\section*{Damping of layer oscillations by interface roughness}

Oxidation moves the Si/SiO$_2$ interface into the crystal. If a local optical signal repeats whenever the interface has advanced by a length $h$, the signal of a flat interface oscillates with period $h$. This guide derives the factor by which a Gaussian spread of interface positions reduces the first harmonic of that oscillation:
\begin{equation}
D=\exp\!\left(-\frac{2\pi^2w^2}{h^2}\right).
\label{eq:goal}
\end{equation}
Here $w$ is the rms width of the spread, and $h$ is the repeat length of the signal. At each stop, write down your prediction before you read on.

\subsection*{1. Premises and conventions}

The coordinate $z$ points from the oxide into the silicon, along the surface normal. The local interface position is
\begin{equation}
z=m+\zeta ,
\end{equation}
where $m$ is the area mean and $\zeta$ is the local deviation. The premises are these.

\begin{enumerate}
\item The deviation has the normal density
\begin{equation}
p(\zeta)=\frac{1}{\sqrt{2\pi}\,w}\,e^{-\zeta^2/(2w^2)},\qquad w>0 .
\label{eq:gauss}
\end{equation}
\item A patch with its interface at $z$ contributes a real signal $s(z)$, which is bounded, piecewise continuous and periodic: $s(z+h)=s(z)$.
\item The measured signal is the area average of the local contributions.
\end{enumerate}

The third premise turns the measurement into an integral:
\begin{equation}
S(m)=\int_{-\infty}^{\infty}s(m+\zeta)\,p(\zeta)\,d\zeta .
\label{eq:average}
\end{equation}

\subsection*{2. The repeat length on Si(100)}

Reflectance difference compares light polarised along two perpendicular in-plane directions at normal incidence. Take $\mathbf e_1\parallel[110]$ and $\mathbf e_2\parallel[1\bar10]$, with reflection amplitudes $r_1$ and $r_2$. The signal is defined as
\begin{equation}
s=\mathrm{Re}\,\frac{2(r_1-r_2)}{r_1+r_2}.
\label{eq:rds}
\end{equation}

\textbf{Stop and predict.} Successive atomic layers of the diamond structure are $d=a/4$ apart along $[001]$, where $a$ is the cubic lattice parameter. Does the signal repeat after $d$ or after $2d$?

Look at the bonds. In units of $a/4$, an atom in layer 0 has the four bond vectors
\begin{equation}
(1,1,1),\quad(-1,-1,1),\quad(1,-1,-1),\quad(-1,1,-1).
\label{eq:bonds}
\end{equation}
The first two point into the silicon, and their in-plane parts lie along $[110]$. An atom in layer 1 sits at the far end of such a bond and belongs to the other sublattice, so its bond vectors are the negatives of those in \eqref{eq:bonds}. Its two bonds into the silicon are
\begin{equation}
(-1,1,1),\quad(1,-1,1),
\end{equation}
with in-plane parts along $[1\bar10]$. The bond direction has turned by a right angle.

The whole crystal follows this turn. A quarter turn about $z$ sends $(x,y,z)$ to $(-y,x,z)$. Applied to the four vectors in \eqref{eq:bonds}, it gives
\begin{equation}
(-1,1,1),\quad(1,-1,1),\quad(1,1,-1),\quad(-1,-1,-1),
\end{equation}
which is the complete bond set of a layer-1 atom. Applied to the layer-1 set, it returns the layer-0 set. The turned network therefore obeys the same bonding rule with the two sublattices exchanged. A translation that carries a layer-0 atom to a layer-1 atom then brings the network into coincidence with itself. This combined operation maps silicon that ends at layer 0 onto silicon that ends at layer 1.

To pass from structure to optics, three further premises are used. The silicon at each terrace keeps its bulk-terminated arrangement. The oxide has no preferred in-plane direction. Differences in optical phase and in oxide thickness, between terraces and during the advance considered, are set to zero.

The quarter turn exchanges $\mathbf e_1$ and $\mathbf e_2$ up to a sign, and the sign of a polarisation vector does not affect its reflection amplitude. Going from one layer to the next thus exchanges $r_1$ and $r_2$. In \eqref{eq:rds} the numerator changes sign and the denominator stays the same. For exposed layer $j$,
\begin{equation}
s_j=(-1)^jA ,
\label{eq:parity}
\end{equation}
where the layers are numbered so that $A\geq0$. For $A>0$ the answer to the question is
\begin{equation}
h=2d=\frac a2 .
\label{eq:period}
\end{equation}

The common denominator also justifies the area average. When reflection amplitudes are averaged over terraces, $r_1+r_2$ keeps its value while $r_1-r_2$ is averaged linearly. The signal \eqref{eq:rds} of the whole area is therefore the area average of the values \eqref{eq:parity}.

\subsection*{3. What averaging does to a harmonic}

Return to a general periodic signal and put $q_n=2\pi n/h$ for integer $n$. The Fourier coefficients of the local signal are
\begin{equation}
c_n=\frac1h\int_0^h s(z)\,e^{-iq_nz}\,dz ,
\label{eq:cn}
\end{equation}
and those of the measured signal, at fixed $w$, are
\begin{equation}
C_n=\frac1h\int_0^h S(m)\,e^{-iq_nm}\,dm .
\label{eq:Cn}
\end{equation}

\textbf{Stop and predict.} Can averaging over $\zeta$ feed the second harmonic of $s$ into the first harmonic of $S$?

Insert \eqref{eq:average} into \eqref{eq:Cn}. If $|s|\leq B$, the absolute value of the integrand is at most $B\,p(\zeta)$, which is integrable over $0\leq m\leq h$ and all $\zeta$. Fubini's theorem then permits the exchange of the integrals:
\begin{equation}
C_n=\int_{-\infty}^{\infty}p(\zeta)
\left[\frac1h\int_0^h s(m+\zeta)\,e^{-iq_nm}\,dm\right]d\zeta .
\end{equation}
In the inner integral substitute $z=m+\zeta$:
\begin{equation}
\frac1h\int_0^h s(m+\zeta)\,e^{-iq_nm}\,dm
=e^{iq_n\zeta}\,\frac1h\int_{\zeta}^{\zeta+h}s(z)\,e^{-iq_nz}\,dz .
\end{equation}
The last integrand has period $h$, so its integral over any interval of length $h$ is the same. The right side equals $e^{iq_n\zeta}c_n$, and
\begin{equation}
C_n=c_n\,\varphi(q_n),\qquad
\varphi(q)=\int_{-\infty}^{\infty}p(\zeta)\,e^{iq\zeta}\,d\zeta .
\label{eq:factor}
\end{equation}
The answer is no: each harmonic is multiplied by its own factor, and no harmonic feeds another. This step has not yet used the Gaussian form of $p$.

\subsection*{4. The Gaussian factor}

Since $p$ is even, the imaginary part of $\varphi$ vanishes:
\begin{equation}
\varphi(q)=\int_{-\infty}^{\infty}p(\zeta)\cos(q\zeta)\,d\zeta .
\label{eq:phi}
\end{equation}

\textbf{Stop and predict.} Without evaluating the integral, what are $\varphi(0)$ and the slope of $\varphi$ at $q=0$?

Normalisation gives $\varphi(0)=1$, and evenness in $q$ gives zero slope there. To find the whole function, differentiate under the integral. This is permitted because the differentiated integrand is bounded by $|\zeta|\,p(\zeta)$, which is integrable. Thus
\begin{equation}
\varphi'(q)=-\int_{-\infty}^{\infty}\zeta\,p(\zeta)\sin(q\zeta)\,d\zeta .
\end{equation}
From \eqref{eq:gauss}, $p'(\zeta)=-\zeta\,p(\zeta)/w^2$, so $\zeta\,p=-w^2p'$. Substitute this and integrate by parts. The boundary term vanishes because $p$ tends to zero at both ends:
\begin{align}
\varphi'(q)&=w^2\int_{-\infty}^{\infty}p'(\zeta)\sin(q\zeta)\,d\zeta\nonumber\\
&=-w^2q\int_{-\infty}^{\infty}p(\zeta)\cos(q\zeta)\,d\zeta
=-w^2q\,\varphi(q).
\label{eq:ode}
\end{align}
The solution of this linear equation with $\varphi(0)=1$ is
\begin{equation}
\varphi(q)=e^{-q^2w^2/2}.
\label{eq:charfun}
\end{equation}

Now put $q=q_n=2\pi n/h$ into \eqref{eq:factor}:
\begin{equation}
C_n=c_n\exp\!\left(-\frac{2\pi^2n^2w^2}{h^2}\right)=c_n\,D^{n^2}.
\label{eq:result}
\end{equation}
For a real signal the first harmonic has amplitude $2|c_1|$ before averaging and $2|C_1|=2|c_1|D$ after it. This proves \eqref{eq:goal}. Because $D$ is real and positive, the phase of the first harmonic is unchanged. Because the factor for $n=0$ is one, the mean signal is unchanged too.

\subsection*{5. Reading the result}

\textbf{Stop and predict.} Suppose the roughness changes while the interface advances. Does the factor still describe the oscillation at each mean position?

First keep $w$ fixed. Written as
\begin{equation}
S(m)=\int_{-\infty}^{\infty}s(z)\,p(z-m)\,dz ,
\end{equation}
the measured signal is continuous in $m$, since $s$ is bounded and the integral of $|p(z-m)-p(z-m')|$ over $z$ tends to zero as $m'\to m$. Its coefficients satisfy $|C_n|\leq B\,D^{n^2}$ with $D<1$, so their sum converges absolutely. A continuous periodic function with absolutely summable Fourier coefficients equals its Fourier series at every point:
\begin{equation}
S(m)=\sum_{n=-\infty}^{\infty}c_n\,D^{n^2}e^{2\pi inm/h}.
\label{eq:series}
\end{equation}
The average at one stage of oxidation depends on the values of $m$ and $w$ at that stage. Equation \eqref{eq:series} therefore remains true when $w$ is replaced by $w(m)$, provided the distribution is Gaussian at each stage. The first-harmonic term then has the envelope $2|c_1|\exp[-2\pi^2w(m)^2/h^2]$.

As a consequence, let the variance grow linearly, $w(m)^2=w_0^2+gm$, with a constant length $g>0$. An advance by one period adds $gh$ to the variance, and the envelope is multiplied by
\begin{equation}
\exp\!\left(-\frac{2\pi^2gh}{h^2}\right)=\exp\!\left(-\frac{2\pi^2g}{h}\right).
\label{eq:decay}
\end{equation}
Linear growth of the variance gives exponential decay of the first-harmonic envelope.

The result can also be inverted. Taking the logarithm of \eqref{eq:goal} gives
\begin{equation}
w=\frac h\pi\sqrt{\frac12\ln\frac1D}.
\label{eq:inverse}
\end{equation}

\subsection*{6. The alternating signal of Si(100)}

Equation \eqref{eq:parity} gives a value for each atomic layer, while $z$ is continuous. The model connects them by rounding: layer $j$ is exposed where $(j-\tfrac12)d<z<(j+\tfrac12)d$. Accordingly, $w$ denotes the rms width of $z$ before rounding. The local signal $s(z)$ is then a square wave with values $A$ and $-A$ and period $h=2d$.

\textbf{Stop and predict.} Which harmonics does this square wave contain?

The wave is even about $z=0$, so its series contains cosines. For $n\geq1$ the coefficient of $\cos(n\pi z/d)$ is
\begin{align}
b_n&=\frac Ad\left[\int_{-d/2}^{d/2}\cos\frac{n\pi z}{d}\,dz
-\int_{d/2}^{3d/2}\cos\frac{n\pi z}{d}\,dz\right]\nonumber\\
&=\frac{2}{n\pi}\,A\left[1-(-1)^n\right]\sin\frac{n\pi}{2}.
\label{eq:bn}
\end{align}
The second line follows because a shift by $d$ multiplies the cosine by $(-1)^n$. Even harmonics vanish, and so does the mean. For $n=2k+1$ the coefficient is $4(-1)^kA/[(2k+1)\pi]$. Multiplying each harmonic by its factor from \eqref{eq:result} gives
\begin{equation}
S(m)=\frac{4}{\pi}\,A\sum_{k=0}^{\infty}\frac{(-1)^k}{2k+1}\,
D^{(2k+1)^2}\cos\frac{(2k+1)\pi m}{d},
\label{eq:square}
\end{equation}
with, from $h=2d$,
\begin{equation}
D=\exp\!\left(-\frac{\pi^2w^2}{2d^2}\right).
\label{eq:Dd}
\end{equation}
If the single-layer spacing $d$ were mistaken for the period, the exponent would be four times as large and the factor would come out as $D^4$.

The same signal follows from counting terraces. Integrating the Gaussian over the interval that belongs to layer $j$ gives its area fraction:
\begin{equation}
f_j=\frac12\left[\mathrm{erf}\frac{(j+\frac12)d-m}{\sqrt2\,w}
-\mathrm{erf}\frac{(j-\frac12)d-m}{\sqrt2\,w}\right].
\label{eq:fraction}
\end{equation}
The measured signal is then
\begin{equation}
S(m)=A\sum_{j=-\infty}^{\infty}(-1)^jf_j .
\label{eq:count}
\end{equation}
Equations \eqref{eq:square} and \eqref{eq:count} express one average in two ways, which provides a check on the numbers below.

\subsection*{7. Numerical illustration}

Consider a model Si(100) interface with an assumed lattice parameter $a=0.54$~nm, an assumed rms width $w=0.08$~nm and an assumed flat-interface signal $A=0.1$\,\%. The layer spacing is $d=0.135$~nm, and the period is $h=2d=0.270$~nm.

\textbf{Stop and predict.} The rms width is smaller than one layer spacing. Does more than half of the first harmonic survive?

Equation \eqref{eq:goal} gives
\begin{equation}
D=\exp\!\left(-\frac{2\pi^2w^2}{h^2}\right)=0.177.
\end{equation}
Less than half survives. The first-harmonic amplitude falls from $(4/\pi)A=0.127$\,\% for the flat interface to
\begin{equation}
\frac{4}{\pi}\,A\,D=0.0225\,\% .
\end{equation}

At $m=0$ the terrace count \eqref{eq:count} gives $S(0)=0.0225$\,\%. The series \eqref{eq:square} at this point has terms of alternating sign and decreasing size, so the first harmonic exceeds $S(0)$ by less than the fraction $D^8/3$ of itself, here 0.32 parts per million. In this model the rough interface gives a nearly sinusoidal oscillation whose first harmonic is 17.7\,\% of that of the flat interface.

The plot below shows the signal \eqref{eq:count} over two periods for a flat interface and for three fixed rms widths, with $a=0.54$~nm and $A=0.1$\,\%. At $w=0.02$~nm the roughness mainly rounds the corners of the square wave; by $w=0.08$~nm it has left a small, nearly sinusoidal oscillation. The period and the zero crossings stay the same.

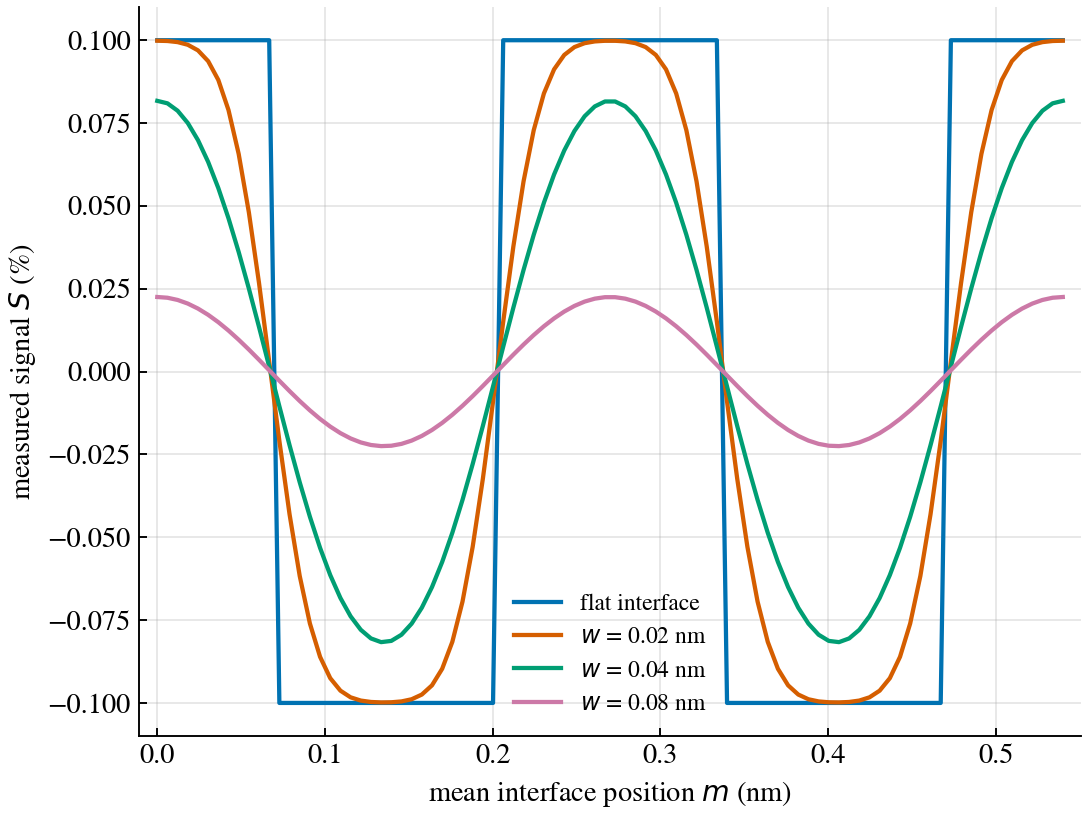

